Dear colleague,

The mobility of electrons scattered by acoustic phonons through a deformation potential is

$$\mu=\frac{2\sqrt{2\pi}\,e\,\hbar^4 C_l}{3\,m^{5/2}D^2(k_BT)^{3/2}} .\qquad(1)$$

Here $C_l$ is the longitudinal elastic constant, $D$ the deformation potential and $m$ the effective mass. I derive it below in two ways. The first follows the distribution function of the electrons in an electric field, with quantised phonons. The second has no quantised phonons in it: it follows electron waves through a lattice with frozen thermal strain, finds how fast the electrons diffuse, and converts diffusion into mobility.

For a model of pure diamond at 150 K, I take an assumed averaged valley mass of 0.5 free-electron masses and an assumed deformation potential of 10 eV. Equation (1) then gives 1.13 × 10⁴ cm²/(V s). This number belongs to the model, because it rests on the two assumed parameters.

## The common model

**Electrons.** Each conduction-band valley is replaced by an isotropic parabolic band, $E=\hbar^2k^2/2m$, with energy measured from the band edge. Electrons stay in their valley and keep their spin. All valleys then have the same mobility, and one valley suffices for the calculation. The electron charge is $-e$ with $e>0$. The mobility is positive: a field of strength $F$ produces a drift speed $\mu F$.

The electrons are nondegenerate, so their equilibrium occupation is $f_0=A\,e^{-E/k_BT}$ with $A\ll1$. Counting both spins, this means a density per valley far below

$$N_v=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2},$$

which is 3.14 × 10¹⁸ cm⁻³ in the model.

**Lattice.** The crystal is an isotropic elastic continuum of density $\rho$ and volume $V$ with periodic boundaries. For a displacement field $\mathbf u(\mathbf r)$ its elastic energy is

$$U=\frac12\int\left[C_l(\nabla\!\cdot\mathbf u)^2+C_t|\nabla\times\mathbf u|^2\right]d^3r .\qquad(2)$$

Longitudinal waves have the speed $c_l=\sqrt{C_l/\rho}$.

**Coupling.** A local dilation $\Delta=\nabla\!\cdot\mathbf u$ shifts the band edge by $D\Delta(\mathbf r)$. Transverse waves have $\nabla\!\cdot\mathbf u=0$ and drop out.

**The elastic constant for diamond.** Diamond is cubic, so an isotropic $C_l$ requires an average. For a displacement along the unit vector $\mathbf n$ that also varies along $\mathbf n$, the stiffness is

$$C(\mathbf n)=C_{11}\sum_i n_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2 .$$

Over the sphere, $\sum_i n_i^4$ averages to $3/5$. Since $(\sum_i n_i^2)^2=1$, the second sum averages to $(1-3/5)/2=1/5$. Hence

$$C_l=\frac{3C_{11}+2C_{12}+4C_{44}}{5}.$$

The compiled values at 300 K (Ioffe Institute) are $C_{11}$ = 1079 GPa, $C_{12}$ = 124 GPa and $C_{44}$ = 578 GPa. I carry them over unchanged to 150 K and obtain $C_l$ = 1159 GPa. Because $\mu\propto C_l$, using $C_{11}$ in place of the average would multiply the mobility by 0.931.

## First derivation: phonons and the Boltzmann equation

**Step 1: the matrix element.** The quantised longitudinal displacement is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\hat{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right),\qquad \omega_q=c_lq .$$

Taking the divergence brings down a factor $\pm iq$. For an electron going from $\mathbf k$ to $\mathbf k'$, the squared matrix elements of $D\Delta$ are therefore

$$|M_\mp|^2=\frac{D^2\hbar q^2}{2\rho V\omega_q}\times\begin{cases}N_q&\text{(absorption, }\mathbf q=\mathbf k'-\mathbf k)\\ N_q+1&\text{(emission, }\mathbf q=\mathbf k-\mathbf k')\end{cases}$$

with $N_q$ the equilibrium phonon number. Equipartition means $\hbar\omega_q\ll k_BT$, so that $N_q\simeq N_q+1\simeq k_BT/\hbar\omega_q$. Each process then contributes

$$\frac{D^2k_BT\,q^2}{2\rho V\omega_q^2}=\frac{D^2k_BT}{2C_lV},$$

where $\rho\,\omega_q^2/q^2=\rho c_l^2=C_l$ was used. The wavevector has cancelled: the coupling grows with $q$, and the thermal amplitude falls in the same proportion.

**Step 2: the transition rate.** The phonon energy is also dropped from the energy balance. Fermi's golden rule, summed over absorption and emission, gives

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{C_lV}\,\delta(E_{\mathbf k}-E_{\mathbf k'}) .\qquad(3)$$

This rate is symmetric in $\mathbf k$ and $\mathbf k'$ and does not depend on the angle between them.

**Step 3: the linearised Boltzmann equation.** In a uniform steady field $\mathbf F$ the force on an electron is $-e\mathbf F$, and the occupation $f$ obeys

$$-\frac{e\mathbf F}{\hbar}\cdot\nabla_{\mathbf k}f=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(f_{\mathbf k'}-f_{\mathbf k}) .$$

Write $f=f_0+f_1$ with $f_1$ linear in $\mathbf F$. On the left, $f_0$ suffices to this order. With $\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\partial f_0/\partial E=-\hbar\mathbf v f_0/k_BT$, the left side becomes $+e\,\mathbf F\cdot\mathbf v\,f_0/k_BT$.

On the right, $f_0$ cancels because scattering conserves energy. By isotropy, $f_1$ is $\mathbf F\cdot\mathbf k$ times a function of energy. Its sum over all directions of $\mathbf k'$ with the angle-independent weight (3) vanishes, so no scattering-in term survives. What remains is

$$f_1=-\frac{e\tau}{k_BT}\,\mathbf F\cdot\mathbf v\,f_0,\qquad \frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'} .$$

The relaxation time is thus a result of the collision term, and it equals the time between collisions.

**Step 4: the relaxation time.** The sum over final states is the density of states per volume for one spin,

$$g(E)=\frac1V\sum_{\mathbf k'}\delta(E-E_{\mathbf k'})=\frac{m^{3/2}\sqrt{2E}}{2\pi^2\hbar^3}.$$

Therefore

$$\frac1{\tau(E)}=\frac{2\pi}{\hbar}\frac{D^2k_BT}{C_l}\,g(E)=\frac{m^{3/2}D^2k_BT\sqrt{2E}}{\pi\hbar^4C_l}.\qquad(4)$$

Faster electrons have more final states and scatter more often. At $E=k_BT$ the time is

$$\tau_T=\frac{\pi\hbar^4C_l}{\sqrt2\,m^{3/2}D^2(k_BT)^{3/2}},$$

or 4.28 ps in the diamond model. At other energies $\tau=\tau_T(E/k_BT)^{-1/2}$.

**Step 5: the drift velocity.** Let the field point along $x$. Averaging $v_x$ over $f_1$ gives

$$\langle v_x\rangle=-\frac{eF}{k_BT}\langle v_x^2\tau\rangle_0 ,$$

where $\langle\cdots\rangle_0$ is the average over $f_0$. By isotropy $v_x^2$ may be replaced by $v^2/3=2E/3m$. The drift is against the field, as it must be for negative charge, and its magnitude gives

$$\mu=\frac{2e}{3mk_BT}\,\langle E\tau\rangle_0 .$$

The number of states per energy interval is proportional to $\sqrt E$. With $x=E/k_BT$,

$$\langle E\tau\rangle_0=k_BT\,\tau_T\,\frac{\int_0^\infty x\,e^{-x}dx}{\int_0^\infty\sqrt x\,e^{-x}dx}=k_BT\,\tau_T\,\frac{1}{\sqrt\pi/2}.$$

Hence

$$\mu=\frac{4}{3\sqrt\pi}\,\frac{e\tau_T}{m}.\qquad(5)$$

Inserting $\tau_T$ produces the numerical factor $4\pi/(3\sqrt\pi\sqrt2)=2\sqrt{2\pi}/3$, and equation (1) follows.

## Second derivation: frozen strain, diffusion and the Einstein relation

This route starts again from the common model and uses none of equations (3) to (5).

**Step 1: the thermal strain as a random potential.** Treat the lattice classically, with the Boltzmann weight $e^{-U/k_BT}$. Expand the dilation as $\Delta(\mathbf r)=\sum_{\mathbf q}\Delta_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Since $\Delta$ is real, $\Delta_{-\mathbf q}=\Delta_{\mathbf q}^*$. The longitudinal part of (2) is

$$U_l=\frac{VC_l}{2}\sum_{\mathbf q}|\Delta_{\mathbf q}|^2 .$$

A pair $\pm\mathbf q$ has the energy $VC_l[(\mathrm{Re}\,\Delta_{\mathbf q})^2+(\mathrm{Im}\,\Delta_{\mathbf q})^2]$. Each of the two squares carries a mean energy $k_BT/2$, so $\langle|\Delta_{\mathbf q}|^2\rangle=k_BT/(VC_l)$ for every $\mathbf q$. A spectrum without $\mathbf q$ dependence means no correlation between different points. The potential $\Phi=D\Delta$ felt by the electron then has zero mean and

$$\langle\Phi(\mathbf r)\Phi(\mathbf r')\rangle=w\,\delta(\mathbf r-\mathbf r'),\qquad w=\frac{D^2k_BT}{C_l}.\qquad(6)$$

The missing $\mathbf q=0$ term has no effect as $V\to\infty$.

**Step 2: the wave scattered by a small region.** Hold the strain fixed while the electron passes. Its wave function obeys

$$(\nabla^2+k^2)\psi=\frac{2m}{\hbar^2}\Phi\,\psi .$$

The outgoing Green function of $\nabla^2+k^2$ is $-e^{ikr}/4\pi r$. Let a plane wave $e^{i\mathbf k\cdot\mathbf r}$ fall on a region of volume $\mathcal V$, and keep the first order in $\Phi$ (the Born approximation). Far away, in the direction of $\mathbf k'$ with $k'=k$, the scattered wave is $f\,e^{ikr}/r$ with the amplitude

$$f=-\frac{m}{2\pi\hbar^2}\int_{\mathcal V}e^{-i(\mathbf k'-\mathbf k)\cdot\mathbf r}\,\Phi(\mathbf r)\,d^3r .$$

In the mean of $|f|^2$, the correlation (6) sets the two integration points equal. The phases cancel and

$$\langle|f|^2\rangle=\left(\frac{m}{2\pi\hbar^2}\right)^2w\,\mathcal V .$$

The scattered intensity is the same in all directions.

**Step 3: the mean free path.** Integrating over the full solid angle $4\pi$ gives the mean cross-section of the region,

$$\sigma=4\pi\,\frac{m^2w\mathcal V}{4\pi^2\hbar^4}=\frac{m^2w}{\pi\hbar^4}\,\mathcal V .$$

A slab of area $S$ and thickness $dz$ has $\mathcal V=S\,dz$, so it removes the fraction $\sigma/S=dz/\ell$ from a beam, where

$$\frac1\ell=\frac{m^2w}{\pi\hbar^4},\qquad \ell=\frac{\pi\hbar^4C_l}{m^2D^2k_BT}.\qquad(7)$$

Separate slabs have uncorrelated potentials, so their losses add and the unscattered beam decays as $e^{-z/\ell}$. The electron energy does not appear in $\ell$: at a given temperature, slow and fast electrons travel the same mean distance between collisions. In the diamond model this distance is 408 nm.

**Step 4: diffusion at fixed speed.** The frozen potential conserves energy, so between collisions an electron keeps the speed $v$. Treat successive collisions as independent. After a time $t$ the electron is still unscattered with probability $e^{-vt/\ell}$. Once scattered, its direction is random and contributes nothing to the mean of $v_x(0)v_x(t)$. Hence

$$\langle v_x(0)v_x(t)\rangle=\frac{v^2}{3}\,e^{-vt/\ell}.$$

Half the growth rate of the mean square displacement along $x$ is $\int_0^t\langle v_x(0)v_x(s)\rangle ds$, and its limit at long times is the diffusion coefficient $K$. So

$$K(v)=\int_0^\infty\frac{v^2}{3}\,e^{-vt/\ell}\,dt=\frac{v\ell}{3}.$$

**Step 5: the thermal average.** In a weak density gradient with a Maxwell distribution of speeds at every point, each speed class contributes its own diffusion current. Their sum is $-K\nabla n$ with

$$K=\frac{\ell\,\langle v\rangle}{3},\qquad \langle v\rangle=\frac{\int_0^\infty v^3e^{-mv^2/2k_BT}dv}{\int_0^\infty v^2e^{-mv^2/2k_BT}dv}=\sqrt{\frac{8k_BT}{\pi m}} .$$

The constant $\ell$ came out of the average over the electron speeds, which leaves the mean speed. In the model $\langle v\rangle$ is 108 km/s.

**Step 6: from diffusion to mobility.** Place the electrons in a weak, slowly varying potential energy $u(\mathbf r)$. In equilibrium $n\propto e^{-u/k_BT}$, and no current flows. The force $-\nabla u$ drives a drift current $-(\mu/e)\,n\nabla u$. The density gradient drives the diffusion current $-K\nabla n=+Kn\nabla u/k_BT$. They cancel when

$$\mu=\frac{eK}{k_BT}=\frac{e\,\ell\,\langle v\rangle}{3k_BT}.\qquad(8)$$

Inserting (7) and the mean speed gives the numerical factor $\pi\sqrt{8/\pi}/3=2\sqrt{2\pi}/3$, and equation (1) follows again.

Equation (8) also splits the temperature dependence into its parts. The mean free path contributes $T^{-1}$ because the mean square strain grows as $T$. The mean speed contributes $T^{1/2}$, and the Einstein relation contributes $T^{-1}$. Together they make $T^{-3/2}$.

## What each route assumes

**Both routes** assume:

- an isotropic parabolic band, nondegenerate electrons and no scattering between valleys;
- an isotropic elastic continuum, coupled to the electrons through the dilation alone, with $D$ independent of wavelength;
- no scatterers besides the thermal strain, which is the meaning of "pure" here;
- scattering to lowest order in $D$;
- collisions that leave the electron energy unchanged, and lattice modes with their classical thermal energy.

**The first route** further assumes:

- phonons that stay in equilibrium while the current flows;
- a distribution function $f(\mathbf k)$ that obeys the Boltzmann equation, so that interference between successive collisions is dropped;
- a field weak enough for the linear order.

**The second route** further assumes:

- a strain field that stands still during a collision;
- successive collisions that are statistically independent, which again drops interference between them;
- a Maxwell distribution of speeds at every point of a weak density gradient, and linear response to the weak force in the Einstein relation.

Two of these premises can be compared with the numbers of the model.

*Independent collisions.* This premise calls for a mean free path much longer than the electron wavelength, that is $k\ell\gg1$. At $E=k_BT$ the model has $k\ell$ = 168.

*Classical, elastic lattice modes.* An elastic collision changes the wavevector by at most $2k$. For an electron with $E=k_BT$, the largest phonon energy in units of $k_BT$ is therefore

$$x=\frac{2\hbar c_lk}{k_BT}=2c_l\sqrt{\frac{2m}{k_BT}} .$$

With an assumed density of 3500 kg/m³, $x$ = 0.763 at 150 K. This is below one, but it is not small. For this phonon, the Planck occupation gives an absorption factor $N_q$ that is 0.666 times its equipartition value $1/x$, and an emission factor $N_q+1$ that is 1.43 times that value. The deviations have opposite signs, and the sum of the two factors is 1.05 times its equipartition value $2/x$.

The ratio of each occupation factor to its equipartition value is plotted against temperature for this largest phonon energy, with the electron energy kept at $E=k_BT$ and with $m$ = 0.5 free-electron masses, $\rho$ = 3500 kg/m³ and $C_l$ = 1159 GPa held fixed. The absorption and emission curves approach one from opposite sides as the temperature rises, while the curve for their sum stays much closer to one throughout.

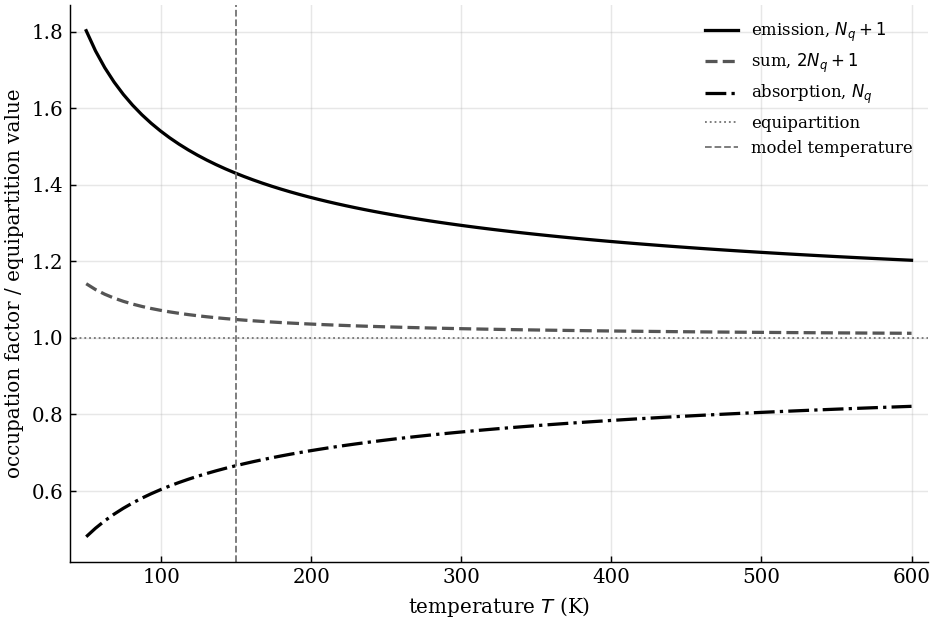

The sum enters equation (3), so the occupation numbers alone shift that rate little. The energy exchanged in each collision is a separate matter, and neither derivation bounds its effect on the mobility. The quoted mobility is therefore the value in the elastic, equipartition limit of the model. Since $x\propto T^{-1/2}$, a fourfold higher temperature halves $x$.

The agreement of the two routes confirms the prefactor and the exponents in (1). It does not test the premises they share. If you use (1) to extract $D$ from a measured mobility, those shared premises enter your value of $D$, together with the choice of mass: at fixed $\mu$, $T$ and $C_l$, the inferred $D$ scales as $m^{-5/4}$.